# Breakthrough width when the liquid film controls

## Bed and conventions

Strong-base resin in hydroxide form, fed with sodium nitrate solution. Nitrate displaces hydroxide one for one.

- $c$: nitrate concentration in the water; $c_0$: its feed value; $x=c/c_0$.
- $Q$: exchange capacity per bed volume; $y$: fraction of it held by nitrate.
- $\varepsilon$: void fraction; $u$: superficial velocity; $z$: distance along the flow.

Premises: hydroxide in the feed and from water dissociation is left out, so the total anion concentration stays $c_0$. Plug flow, no axial dispersion, constant temperature. The front has reached a constant pattern.

Equilibrium, with constant separation factor $r<1$ (resin prefers nitrate):

$$y^*(x)=\frac{x}{r+(1-r)x}$$

Nitrate balance:

$$\varepsilon c_0\frac{\partial x}{\partial t}+Q\frac{\partial y}{\partial t}+u c_0\frac{\partial x}{\partial z}=0$$

For a front moving at constant speed $v$, $x$ and $y$ depend on $z-vt$ alone. Integrate from the clean side, where $x=y=0$:

$$(u-\varepsilon v)c_0\,x=vQ\,y$$

Behind the front $x=y=1$, so $(u-\varepsilon v)c_0=vQ$. Hence $v=uc_0/(Q+\varepsilon c_0)$ and, throughout the front, $y=x$.

**Task.** The external liquid film controls the rate. Find the time $\Delta t$ in which the outlet rises from $x_1$ to $x_2$.

**Model data, all assumed:** $r=$ 0.05; bead diameter $d=$ 0.6 mm; $\varepsilon=$ 0.4; film coefficient $k_f=$ 0.05 mm/s; $Q=$ 1000 mol/m³ of bed. Given: $c_0=$ 0.1 mol/m³, $x_1=$ 0.001, $x_2=$ 0.1.

Spheres have surface $6/d$ per bead volume, so the surface per bed volume is $a=6(1-\varepsilon)/d$. The film rate constant is

$$\kappa=\frac{k_f a c_0}{Q}$$

Value: 3.00 × 10⁻⁵ s$^{-1}$.

## Attempt (WRONG)

1. The film controls, so the rate constant is $\kappa$.
2. Linear driving force: $\dfrac{\partial y}{\partial t}=\kappa\,[y^*(x)-y]$.
3. Constant pattern, $y=x$:

$$\frac{dx}{dt}=\kappa\,\frac{(1-r)x(1-x)}{r+(1-r)x}$$

4. Separate and integrate:

$$\Delta t_{\text{wrong}}=\frac{r\ln\dfrac{x_2}{x_1}+\ln\dfrac{1-x_1}{1-x_2}}{\kappa(1-r)}$$

Wrong answer: 3.26 h.

## Symptom

Let $c_i$ be the nitrate concentration in the water at the bead surface. The film delivers $k_f a(c-c_i)$ per bed volume. Since $c_i\ge 0$, this is at most $k_f a c$. With $y=x$:

$$\frac{dx}{dt}\le\kappa x\quad\Rightarrow\quad \Delta t\ge\frac{1}{\kappa}\ln\frac{x_2}{x_1}$$

The bound is 42.6 h. The attempt lies below it: it asks the film to deliver more nitrate than it can with a surface concentration of zero.

## Faulty line

Line 2. The difference $y^*(x)-y$ lies inside the resin. It belongs to a solid-side rate law, $\partial y/\partial t=K[y^*(x)-y]$, with $K$ a resin-side constant and the surface water at the bulk concentration. Under those premises line 4 holds with $K$ in place of $\kappa$.

Under film control the difference lies in the water, and the surface water is in equilibrium with the resin.

## Mended derivation

Premises: nitrate is uniform within each bead, and the film flux is linear in $c-c_i$ with constant $k_f$.

**Rate law.** With $x_i=c_i/c_0$,

$$\frac{\partial y}{\partial t}=\kappa\,(x-x_i)$$

**Surface composition.** Solve $y=y^*(x_i)$ for $x_i$:

$$x_i=\frac{r y}{1-(1-r)y}$$

**Constant pattern.** Put $y=x$:

$$x-x_i=x\,\frac{1-(1-r)x-r}{1-(1-r)x}=\frac{(1-r)x(1-x)}{1-(1-r)x}$$

**Separate.**

$$\kappa(1-r)\,dt=\frac{1-(1-r)x}{x(1-x)}\,dx=\left[\frac1x+\frac{r}{1-x}\right]dx$$

**Integrate.**

$$\boxed{\Delta t=\frac{\ln\dfrac{x_2}{x_1}+r\ln\dfrac{1-x_1}{1-x_2}}{\kappa(1-r)}}$$

Mended answer: 44.9 h, above the bound. For $r\to0$ the surface concentration vanishes at every $x<1$, and the formula reduces to the bound itself.

The factor $r$ has moved from one logarithm to the other. Replacing $x$ by $1-x$ turns one front shape into the time-reversed other:

- film control: long foot at low $x$, short shoulder near $x=1$;
- solid-side control: short foot, long shoulder.

## Size of the error

**Driving forces.** Wrong over right, at the same $x$:

$$\frac{y^*(x)-x}{x-x_i}=\frac{1-(1-r)x}{r+(1-r)x}$$

This tends to $1/r$ for $x\to0$, equals 1 at $x=1/2$, and tends to $r$ for $x\to1$.

**Times.** Subtract the two formulas. The factor $1-r$ cancels:

$$\Delta t-\Delta t_{\text{wrong}}=\frac1\kappa\ln\frac{x_2(1-x_2)}{x_1(1-x_1)}$$

For a given $\kappa$ the absolute error does not depend on $r$. It vanishes for $x_1+x_2=1$, so a symmetric window cannot reveal the slip.

| Outlet window | Wrong, h | Mended, h | Mended / wrong |
|---|---|---|---|
| 0.001 to 0.1 | 3.26 | 44.9 | 13.8 |
| 0.1 to 0.9 | 22.5 | 22.5 | 1 |
| 0.9 to 0.999 | 44.9 | 3.26 | 0.0726 |

In the first window the attempt understates the time by 41.7 h. In the last it overstates the time by the same amount.

**Onset of leakage.** Define the mean passage time $\bar t=\int_0^1 t(x)\,dx$. A sharp front leaving at $\bar t$ has the same area under its outlet curve. Since $\int_0^1\ln x\,dx=\int_0^1\ln(1-x)\,dx=-1$, the mended front obeys

$$t(x)-\bar t=\frac{\ln x-r\ln(1-x)}{\kappa(1-r)}+\frac1\kappa$$

and the wrong one

$$t(x)-\bar t=\frac{r\ln x-\ln(1-x)}{\kappa(1-r)}-\frac1\kappa$$

The outlet reaches $x_1=$ 0.001 ahead of $\bar t$ by

- wrong: 12.6 h;
- mended: 58.1 h.

For the same $\bar t$, a bed scheduled by the wrong formula to stop at $x_1$ therefore runs 45.5 h too long. These hours belong to the model bed with its assumed parameters.

The mended front begins with a long, low foot and ends in a short shoulder, whereas the wrong one rises abruptly and approaches the feed value slowly. Both outlet curves are drawn against $t-\bar t$ for $r=$ 0.05 and $\kappa=$ 3.00 × 10⁻⁵ s$^{-1}$. The vertical lines mark the times at which they reach $x_1=$ 0.001.

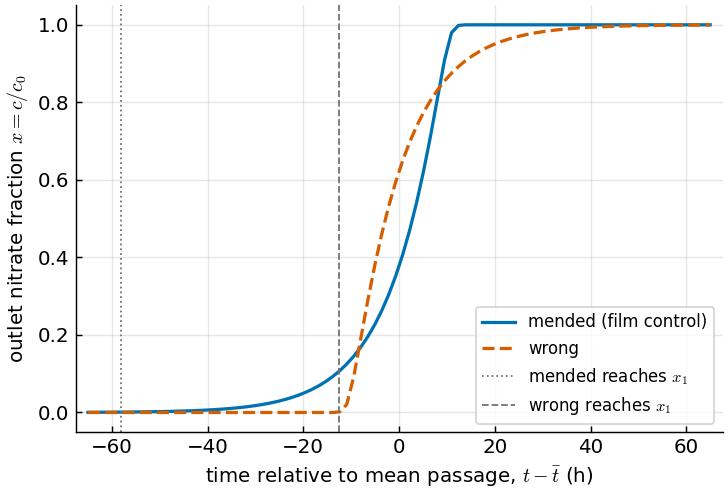

